Dear Ines,

Three valley splittings of one dot, taken at opposite shear strains and at zero strain, determine the strain-induced valley coupling of your oscillating well, the residual coupling and the cosine of the phase between them. A fourth reading tests the model.

**Conventions.** The well is grown along $z=[001]$ in diamond-lattice Si with cubic lattice constant $a$, and the valleys lie at $\pm k_0$. The shear $\varepsilon=\varepsilon_{xy}$ is the tensor component along the cubic axes, half the engineering shear. In-plane momentum is zero, spin is left out, and the modulation depends on $z$ alone. I assume $a=$ 0.54 nm and $k_0=$ 0.85 $\times\,2\pi/a$. The modulation wavenumber is $q=4\pi/a-2k_0$, so its period is $2\pi/q=$ 1.80 nm.

## Why shear is needed

Without shear, the crystal is mapped onto itself by a screw operation $S$: a quarter-turn about a suitable $z$ axis with a shift $a/4$. The valley states are taken from the band on which $S$ acts as $e^{-ik_za/4}$. Since $S e^{iqz}S^{-1}=e^{-iqa/4}e^{iqz}$,

$$\langle -k_0|e^{iqz}|k_0\rangle=e^{-i(q+2k_0)a/4}\,\langle -k_0|e^{iqz}|k_0\rangle .$$

The element vanishes unless $q+2k_0$ is a multiple of $8\pi/a$. Here $q+2k_0=4\pi/a$, the prefactor is $-1$, and the element is zero. The component $e^{-iqz}$ would need $2k_0-q=4k_0-4\pi/a$ to be such a multiple, which it is not for the assumed $k_0$. The modulation therefore gives no first-order valley coupling.

A quarter-turn sends $\varepsilon$ to $-\varepsilon$. Shear thus leaves $S^2$ as a symmetry but not $S$, and $k_z$ is conserved modulo $4\pi/a$. The coupling at $q$ becomes allowed.

To give it a size, take one s-like orbital per atomic layer $n$, with hopping $-t$ to the next layer and $u>0$ to the second. With $\theta=k_za/4$,

$$E(\theta)=-2t\cos\theta+2u\cos2\theta,\qquad \cos\theta_0=\frac{t}{4u},\qquad \theta_0=\frac{k_0a}{4}.$$

The term linear in $\varepsilon$ must change sign from layer to layer. Inversion about a bond midpoint, which survives uniform strain, excludes alternating site energies and alternating second-layer hopping. What remains is a nearest-layer hopping $-t+(-1)^n\eta\varepsilon$. It takes $\theta$ to $\theta+\pi$ with matrix element $2i\eta\varepsilon\sin\theta$.

Let the modulation be $V\cos(n\pi-2n\theta_0+\varphi)$. Two routes lead from $\theta_0$ to $-\theta_0$: hopping first or modulation first. Both have the energy denominator $-4t\cos\theta_0$ and the same numerator, so to first order in $V$ and in $\varepsilon$

$$D_{\rm s}=2\,\frac{(Ve^{i\varphi}/2)(2i\eta\varepsilon\sin\theta_0)}{-4t\cos\theta_0}
=-\,\frac{iV\eta\varepsilon\tan\theta_0}{2t}\,e^{i\varphi}.$$

This uses extended states, without a confinement envelope. Alloy disorder and the interfaces add a complex coupling $D_0$, which I take to be independent of strain. The two-valley Hamiltonian has off-diagonal element $D=D_0+D_{\rm s}$, so the splitting is $E_{\rm v}=2|D|$.

## The readings

These values were made for this exercise and rounded to 0.01 meV. Their errors are independent, each with standard deviation $\sigma=$ 0.005 meV, rounding included.

| Shear strain (percent) | Valley splitting (meV) |
|---|---|
| $-$0.1 | 0.45 |
| 0 | 0.12 |
| $+$0.1 | 0.57 |
| $+$0.05 | 0.33 |

The modulation amplitude is $V=$ 20 meV, with a relative standard error of 5 percent. The strain scale has a relative standard error of 3 percent, common to all strains. I assume $t=$ 0.57 eV.

**The problem.** Find $|D_0|$, $|\eta|$ and the phase $\chi$ of $D_{\rm s}$ relative to $D_0$ at positive strain. Find their errors, and use the last reading as a check.

## Solution

Call the first three splittings $E_-$, $E_0$ and $E_+$. Let $\varepsilon_1$ be the larger strain magnitude, $s=2|D_{\rm s}(\varepsilon_1)|$ and $c=\cos\chi$. Squaring $2|D|$ gives

$$E_\pm^2=E_0^2+s^2\pm2E_0sc .$$

The sum and the difference of these two equations yield

$$s=\sqrt{\frac{E_+^2+E_-^2}{2}-E_0^2},\qquad c=\frac{E_+^2-E_-^2}{4E_0s}.$$

Your readings give $s=$ 0.499 meV and $c=$ 0.511. The residual coupling is $|D_0|=E_0/2=$ 0.0600 meV. From $s=V|\eta|\varepsilon_1\tan\theta_0/t$,

$$|\eta|=\frac{s\,t}{V\varepsilon_1\tan\theta_0},$$

which is 3.42 eV.

Splittings fix $c$ but not the sign of $\chi$, because complex conjugation of $D$ leaves $|D|$ unchanged. They do not fix the sign of $\eta$ either: reversing both $D_0$ and $\eta$ leaves $|D|$ unchanged.

## How the errors carry through

Differentiating $s^2$ gives

$$ds=\frac{E_+\,dE_++E_-\,dE_--2E_0\,dE_0}{2s},\qquad
\sigma_s=\frac{\sigma}{2s}\sqrt{E_+^2+E_-^2+4E_0^2}.$$

For the cosine, the dependence of $s$ on each reading must be kept:

$$\frac{\partial c}{\partial E_+}=\frac{E_+}{2s}\left(\frac1{E_0}-\frac cs\right),\quad
\frac{\partial c}{\partial E_-}=-\frac{E_-}{2s}\left(\frac1{E_0}+\frac cs\right),\quad
\frac{\partial c}{\partial E_0}=-c\left(\frac1{E_0}-\frac{E_0}{s^2}\right).$$

To linear order, $\sigma_c$ is $\sigma$ times the root of the sum of their squares, and $\sigma_\chi=\sigma_c/|\sin\chi|$. With independent calibration errors $f_V$ and $f_\varepsilon$,

$$\frac{\sigma_\eta}{|\eta|}=\sqrt{\left(\frac{\sigma_s}{s}\right)^2+f_V^2+f_\varepsilon^2}.$$

| Quantity | Value | Standard error |
|---|---|---|
| $\lvert D_0\rvert$ (meV) | 0.0600 | 0.0025 |
| $s$ (meV) | 0.499 | 0.0038 |
| $c$ | 0.511 | 0.036 |
| $\lvert\chi\rvert$ (degrees) | 59.3 | 2.4 |
| $\lvert\eta\rvert$ (eV) | 3.42 | 0.20 |

The error of $|\eta|$ is conditional on the assumed $t$ and $k_0$. The readings contribute less to it than either calibration does, so repeating them would not help as much as calibrating $V$ better. A common scale error in all splittings multiplies $s$ and $|\eta|$ by the same factor and cancels in $c$.

## The fourth reading

At half the strain, $E_{1/2}^2=E_0^2+s^2/4+E_0sc$. Inserting $s$ and $c$ gives a prediction directly in terms of the readings:

$$E_{1/2}=\sqrt{\tfrac34E_0^2+\tfrac38E_+^2-\tfrac18E_-^2}.$$

Its error already contains the correlation between $s$ and $c$:

$$\sigma_{1/2}=\frac{\sigma}{E_{1/2}}\sqrt{\left(\tfrac34E_0\right)^2+\left(\tfrac38E_+\right)^2+\left(\tfrac18E_-\right)^2}.$$

The prediction is 0.328 meV with standard error 0.0036 meV. You read 0.33 meV. The difference is smaller than the combined standard error $\sqrt{\sigma^2+\sigma_{1/2}^2}=$ 0.0062 meV, so the reading is consistent with a coupling linear in strain.

The solution also gives the strain at which the splitting is smallest. Minimising $E_0^2+x^2s^2+2xE_0sc$ over $x=\varepsilon/\varepsilon_1$ gives $x=-E_0c/s$. The splitting is smallest at $\varepsilon=$ −0.0123 percent, where it equals $E_0|\sin\chi|=$ 0.103 meV. Zero strain is therefore not the minimum for this dot: a small negative shear first lowers the splitting, and a larger one raises it again.

The splitting has a rounded minimum just to the left of zero strain and rises on both sides, and the fourth reading lies close to the curve. The curve is $E_{\rm v}=\sqrt{E_0^2+x^2s^2+2xE_0sc}$ against $\varepsilon=x\varepsilon_1$, with $E_0=$ 0.12 meV, $s=$ 0.499 meV and $c=$ 0.511 held fixed. It passes through the first three readings by construction, since they determine these values.

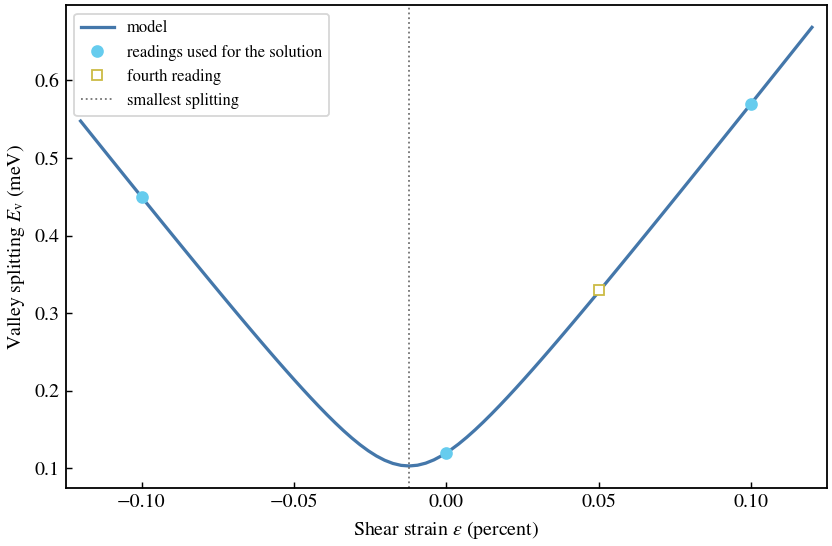

